**Valence-band parameters of a chalcopyrite: AgGaS₂**

**PROBLEM**

The valence-band top of AgGaS₂ at Γ is modelled as the threefold orbital level X, Y, Z of a zinc-blende crystal that is strained along z. The strain is the sole source of the crystal field. Each orbital mixes sulfur p and silver d functions:

X = √α p_x + √(1−α) d_yz, and cyclically for Y and Z.

The p and d functions are orthonormal. Spin-orbit matrix elements between different atoms, and coupling to states outside X, Y, Z, are set to zero.

Data
- axial ratio c/a = 1.8 (assumed)
- gap at Γ: Eg = 2.73 eV (compiled value, Ghosh 2024), taken as the distance from the highest valence level to the lowest conduction level at Γ
- tetragonal deformation potential b = −1 eV (assumed)
- spin-orbit constants ζp = 50 meV for sulfur p and ζd = 200 meV for silver d (both assumed)
- p fraction α = 0.7 (assumed)

Conventions
- All energies are electron energies. Angular momenta are in units of ħ.
- Δcr = E(Γ5) − E(Γ4) without spin-orbit coupling. Γ5 is the pair X, Y and Γ4 is Z.
- Δso = E(J=3/2) − E(J=1/2) without crystal field.

Tasks
(a) Derive and evaluate Δcr.
(b) Derive and evaluate Δso.
(c) Derive the three valence levels and find the transition energies from them to the lowest conduction level.
(d) At which α does Δso change sign, and what is the level order for pure p orbitals (α = 1) at the same Δcr?

**SOLUTION**

**(a) Crystal-field parameter**

Let I be the angular momentum 1 that acts on X, Y, Z as the orbital angular momentum acts on p_x, p_y, p_z. Without shear strain, and apart from a common shift, the strain Hamiltonian is

H = −3b [(Ix² − I²/3) e_xx + (Iy² − I²/3) e_yy + (Iz² − I²/3) e_zz], with I² = 2.

The chalcopyrite cell is two zinc-blende cells high, so each of these has height c/2. With a cubic reference cell of edge a,

e_xx = e_yy = 0, e_zz = (c/2 − a)/a = −(2 − c/a)/2.

Iz² is 1 for X and Y and 0 for Z. Hence

E(X) = E(Y) = −b e_zz, E(Z) = 2b e_zz,

Δcr = −3b e_zz = (3/2) b (2 − c/a).

For b < 0 and c/a < 2 this is negative: the Z-like Γ4 lies above Γ5. Numerically,

Δcr = (3/2) × (−1 eV) × (2 − 1.8) = −300 meV.

**(b) Spin-orbit parameter**

On each atom the coupling is ζ l·s. Compare the action of l_z = −i(x ∂/∂y − y ∂/∂x) on the two kinds of orbital:

p functions: l_z x = +i y
d functions: l_z (yz) = −i (zx)

Since yz is the partner of x and zx the partner of y, the sign is reversed. The function l_z (xy) = −i(x² − y²) lies outside the triplet and contributes no element within it. Cyclic permutation gives the other components. Within the triplet, therefore, l = +I for p and l = −I for d, which is the meaning of "effective l = −1".

With J = I + s, I·s equals 1/2 for J = 3/2 and −1 for J = 1/2, a difference of 3/2. Thus

Δp = (3/2) ζp = 75.0 meV,
Δd = −(3/2) ζd = −300 meV.

There are no cross terms between atoms, so the two contributions add with their weights:

Δso = α Δp + (1−α) Δd
= 0.7 × (75.0 meV) + 0.30 × (−300 meV)
= −37.5 meV.

The d contribution outweighs the p contribution, and Δso is negative.

**(c) Valence levels and transitions**

In the triplet the spin-orbit Hamiltonian is (2Δso/3) I·s. Put the zero of energy at Γ4 for the moment, so that Γ5 lies at Δcr.

The states with M_J = ±3/2 contain Γ5 orbitals alone. They form the level Γ6:

E(Γ6) = Δcr + Δso/3.

For M_J = +1/2 the basis is |I_z=+1, ↓⟩, |I_z=0, ↑⟩. The diagonal elements of I·s are −1/2 and 0, and the off-diagonal element is 1/√2. Measured from Γ6, the Hamiltonian matrix is

| −2Δso/3    √2 Δso/3 |
| √2 Δso/3   −Δcr − Δso/3 |

Its trace is −(Δso + Δcr) and its determinant is (2/3) Δso Δcr. M_J = −1/2 gives the same energies by time reversal. The two Γ7 levels therefore obey the Hopfield formula

E± = E(Γ7±) − E(Γ6) = −(Δso + Δcr)/2 ± (1/2) √[(Δso + Δcr)² − (8/3) Δso Δcr].

Inserting the values from (a) and (b):

Δso + Δcr = -337.5 meV
square root = 289.7 meV
E+ = 313.6 meV
E− = 23.9 meV

Both Γ7 levels lie above Γ6. From the top down, the order is Γ7+, Γ7−, Γ6.

The first row of the matrix gives the amplitude ratio of Γ5 to Γ4 in the top level:

ρ = (√2 Δso/3)/(E+ + 2Δso/3) = −0.0613.

The Γ4 fraction is 1/(1 + ρ²) = 0.996, so the top level is mainly Z-like.

The transition energies to the lowest conduction level are

from Γ7+: Eg = 2.73 eV
from Γ7−: Eg + E+ − E− = 3.02 eV
from Γ6: Eg + E+ = 3.04 eV

The first is the compiled gap. The distances of the other two from it are results of the model with its assumed parameters.

**(d) Sign change and pure p orbitals**

Δso = (3/2) [α ζp − (1−α) ζd] vanishes at

α₀ = ζd/(ζp + ζd) = 200 meV/(50 meV + 200 meV) = 0.80.

It is negative for smaller α and positive for larger α.

The product of the roots is E+ E− = (2/3) Δso Δcr. With Δcr < 0, a positive Δso makes this product negative, so Γ6 lies between the two Γ7 levels. For α = 1, Δso = Δp = 75.0 meV, and the Hopfield formula gives

E+ = 278.8 meV, E− = -53.8 meV.

The order from the top down is now Γ7+, Γ6, Γ7−. The d admixture thus interchanges the two lower levels.

α, the p fraction, runs from 0 to 1 in the plot of the valence levels measured from Γ6, with Δcr = −300 meV, ζp = 50 meV and ζd = 200 meV held fixed. Γ7− crosses Γ6 at α₀ = 0.80, while Γ7+ remains the highest level throughout.

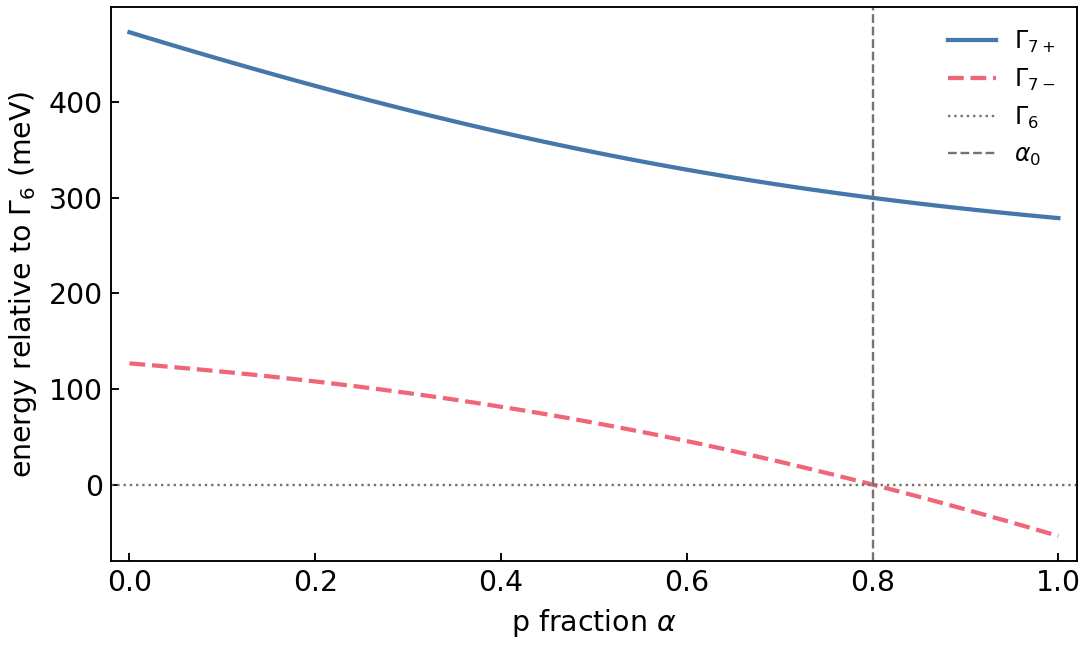

**RESULTS**

Δcr = (3/2) b (2 − c/a) = −300 meV
Δso = α Δp + (1−α) Δd = −37.5 meV
Transitions in the model: 2.73, 3.02 and 3.04 eV